Binomial nonclassicality test for an avalanche-diode array

Goal: decide from click statistics whether a light pulse is nonclassical, and use an attenuated laser as the zero reference. At each "Predict" line, stop and write down your answer before reading on.

1. SETTING AND CONVENTIONS

An attenuated laser at 780 nm sends one pulse per gate onto an array of N = 64 avalanche diodes. A diode is "on" if it fires at least once during the gate, and "off" otherwise. Let k be the number of diodes that are on. Its mean and variance are

m = ⟨k⟩,   V = ⟨k²⟩ − m².

Both are moments of the click distribution, not estimates from a finite run.

The premises are:

(a) The light is split equally. A coherent pulse with mean photon number n gives each diode a coherent pulse with mean photon number n/N.

(b) The diodes are identical. Each has detection efficiency η, with 0 < η ≤ 1, and a probability d of a dark firing per gate, with 0 ≤ d < 1. Dark firings are independent of the light.

(c) For a given coherent pulse, the diodes fire independently. There is no cross-talk and no memory of earlier gates.

(d) N ≥ 2 and 0 < m < N.

Light is called classical if it is a statistical mixture of coherent states. A single coherent state is a mixture with one member, so it is classical. The attenuated laser pulse is modelled as a coherent state.

The mean pulse energy is E = 190 eV, which gives

n = Eλ/(hc) = 120.

The model array has an assumed efficiency η = 0.2 and an assumed dark-firing probability d = 0.002. For these values the click distribution, derived in section 5, has

m = 20.0,   V = 13.8.

2. AN ATTEMPT THAT IS WRONG

Warning: this attempt contains an error and ends in a false conclusion. Look for the error as you read.

W1. For a coherent pulse, photon detections follow a Poisson distribution. The clicks count these detections, together with Poisson-distributed dark events. So k is Poisson distributed with some mean W.

W2. Classical light is a mixture of coherent states, so W may vary from pulse to pulse. Averaging the Poisson moments gives m = ⟨W⟩ and V = ⟨W⟩ + Var(W).

W3. Hence every classical pulse obeys

Q_M = V/m − 1 = Var(W)/⟨W⟩ ≥ 0,

and a negative Mandel parameter Q_M certifies nonclassical light.

W4. The laser record gives Q_M = 13.8/20.0 − 1 = −0.313.

Wrong conclusion: the attenuated laser pulse is nonclassical.

Predict: which of the four lines fails, W1, W2, W3 or W4?

3. THE SYMPTOM

The pulse was taken to be a coherent state, which is classical by definition. The attempt declares it nonclassical. The premises hold here by assumption, so the fault lies in the reasoning of the attempt.

A second symptom appears when the pulse is made brighter. As n grows without bound, every diode turns on in every gate. Then m tends to N, V tends to 0, and Q_M tends to −1. The light has remained a coherent state throughout, so this change in Q_M comes from the array.

4. THE FAULTY LINE

The fault is in W1: "The clicks count these detections."

Two detections in the same diode during one gate produce one click. The click number therefore cannot exceed N, whereas a Poisson variable with positive mean has a nonzero probability of exceeding any finite N.

The means show the loss as well. If each detection were counted separately, the light alone would give ηn = 23.9 counts on average. The array gives m = 20.0, which is smaller even though it includes dark firings.

Lines W2 and W3 follow correctly from W1, and the arithmetic in W4 is correct. The mend has to replace the Poisson distribution.

5. THE MENDED DERIVATION

Step 1: one diode.

Predict: what is the probability that a diode stays off when a coherent pulse arrives?

The diode must have no dark firing and no photon detection. Its photon detections are Poisson distributed with mean ηn/N, so the probability of none is exp(−ηn/N). The on-probability is therefore

p = 1 − (1 − d) exp(−ηn/N).

For the laser pulse, p = 0.313.

Step 2: the whole array under a coherent pulse.

Predict: N independent diodes each turn on with the same probability p. Which distribution does k follow?

It is the binomial distribution:

P(k) = [N!/(k!(N − k)!)] pᵏ (1 − p)ᴺ⁻ᵏ.

Its moments are

m = Np,   V = Np(1 − p).

These formulas give the values of m and V quoted in section 1. They also explain the false signal, because a coherent pulse gives

Q_M = V/m − 1 = −p.

Step 3: any classical pulse.

A classical pulse is a mixture of coherent pulses, so n, and with it p, may vary between members of the mixture. Let angle brackets around p denote the average over the mixture.

Predict: before reading the next line, find ⟨k(k − 1)⟩.

The quantity k(k − 1) counts ordered pairs of different diodes that are both on. There are N(N − 1) ordered pairs, and for a given p each is on with probability p². Therefore

⟨k⟩ = N⟨p⟩,
⟨k(k − 1)⟩ = N(N − 1)⟨p²⟩.

The variance follows:

V = ⟨k(k − 1)⟩ + ⟨k⟩ − ⟨k⟩²
  = N(N − 1)⟨p²⟩ + N⟨p⟩ − N²⟨p⟩².

Now insert ⟨p²⟩ = ⟨p⟩² + Var(p):

V = N⟨p⟩(1 − ⟨p⟩) + N(N − 1)Var(p).

The first term is the variance of a binomial distribution with the same mean. The second comes from variation of the light.

Step 4: the right reference.

Predict: by what should V be divided so that a coherent pulse gives 1?

Divide by the binomial variance, written in terms of the mean:

N⟨p⟩(1 − ⟨p⟩) = m(N − m)/N.

This defines the binomial parameter

Q = NV/[m(N − m)] − 1.

Inserting V from step 3 gives

Q = (N − 1)Var(p)/[⟨p⟩(1 − ⟨p⟩)] ≥ 0   for classical light.

The inequality holds because a variance cannot be negative and because premise (d) makes the denominator positive.

Equality requires Var(p) = 0. Since p increases strictly with n, this means that n has a single value throughout the mixture. A coherent state meets this condition, so the laser reference has Q = 0. Averaging over its optical phase leaves n unchanged and also gives Q = 0.

Under premises (a) to (d), Q < 0 therefore certifies nonclassical light. The derivation draws no conclusion about nonclassicality from Q ≥ 0.

Step 5: can Q be negative?

Take a pulse with exactly one photon and set d = 0. The photon turns on one diode with probability η and none with probability 1 − η. Hence m = η and V = η(1 − η), so

Q = −η(N − 1)/(N − η).

With the assumed efficiency and N = 64, this is Q = −0.197. The test thus responds to a nonclassical state while leaving the coherent reference at zero.

6. SIZE OF THE ERROR

Both parameters use the same V and m, so they can be related directly. The definition of Q gives V/m = (1 + Q)(1 − m/N). Subtracting 1 yields

Q_M = (1 − m/N)Q − m/N.

For the laser, Q = 0 and the error is Q_M − Q = −m/N. The comparison is:

Mandel parameter Q_M: −0.313
Binomial parameter Q: 0
Error Q_M − Q: −0.313

The same error can be read from the reference variance. The wrong attempt expects V = m = 20.0 for coherent light, while the binomial value is 13.8. The expected variance is too large by m²/N = 6.27, or by a factor of 1/(1 − p) = 1.46.

Predict: would dimming the laser remove the false signal?

Dimming reduces it, because Q_M = −p for coherent light. To bring the false signal down to a magnitude of 0.01, set p to this value in step 1 and solve for the pulse energy:

E = (Nhc/(ηλ)) ln[(1 − d)/(1 − p)] = 4.09 eV.

The pulse must be dimmed by a factor of 46.4. With Q, the coherent reference is zero at both energies.

7. CHECK YOURSELF

Question A. The laser energy now switches at random between two values, a fraction 0.1 below and the same fraction above E. The two values are equally likely, and each pulse is coherent. What signs do Q and Q_M have?

Answer. The light is a mixture of two coherent pulses, so it is classical. Its on-probabilities are 0.287 and 0.338. Step 4 gives Q = 0.193, which is positive as required. The relation in section 6 gives Q_M = −0.180, which is negative. The Mandel parameter therefore misjudges this noisy classical light too. In general, the relation makes Q_M negative whenever Q < m/(N − m).

The fraction by which the two energies lie below and above E is varied in the plot, with E = 190 eV, N = 64, η = 0.2 and d = 0.002 held fixed. Q starts at zero for the steady laser and rises as the switching grows. Q_M starts negative and crosses zero only at a larger fraction, so it gives a false signal for weak switching, although the light is classical throughout.

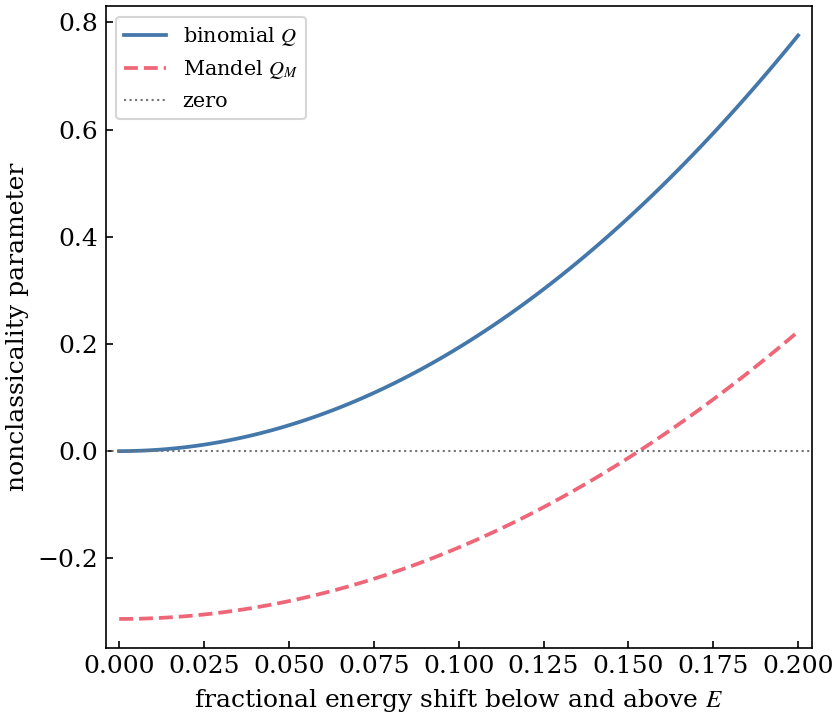

Question B. Suppose the diodes are independent but unequally lit, so that diode i turns on with probability pᵢ. Does a coherent pulse still give Q = 0?

Answer. Let p̄ be the mean of the pᵢ over the array, and let s² be the mean of (pᵢ − p̄)². Variances of independent diodes add, so

V = Σ pᵢ(1 − pᵢ) = Np̄(1 − p̄) − Ns².

With m = Np̄, this gives

Q = −s²/[p̄(1 − p̄)].

Unequal on-probabilities make Q negative for coherent light. The certificate therefore relies on equal on-probabilities, which premises (a) and (b) provide. The laser reference tests whether the on-probabilities are equal at the energy used: for a coherent pulse on independent diodes, Q = 0 holds exactly when all the pᵢ are equal.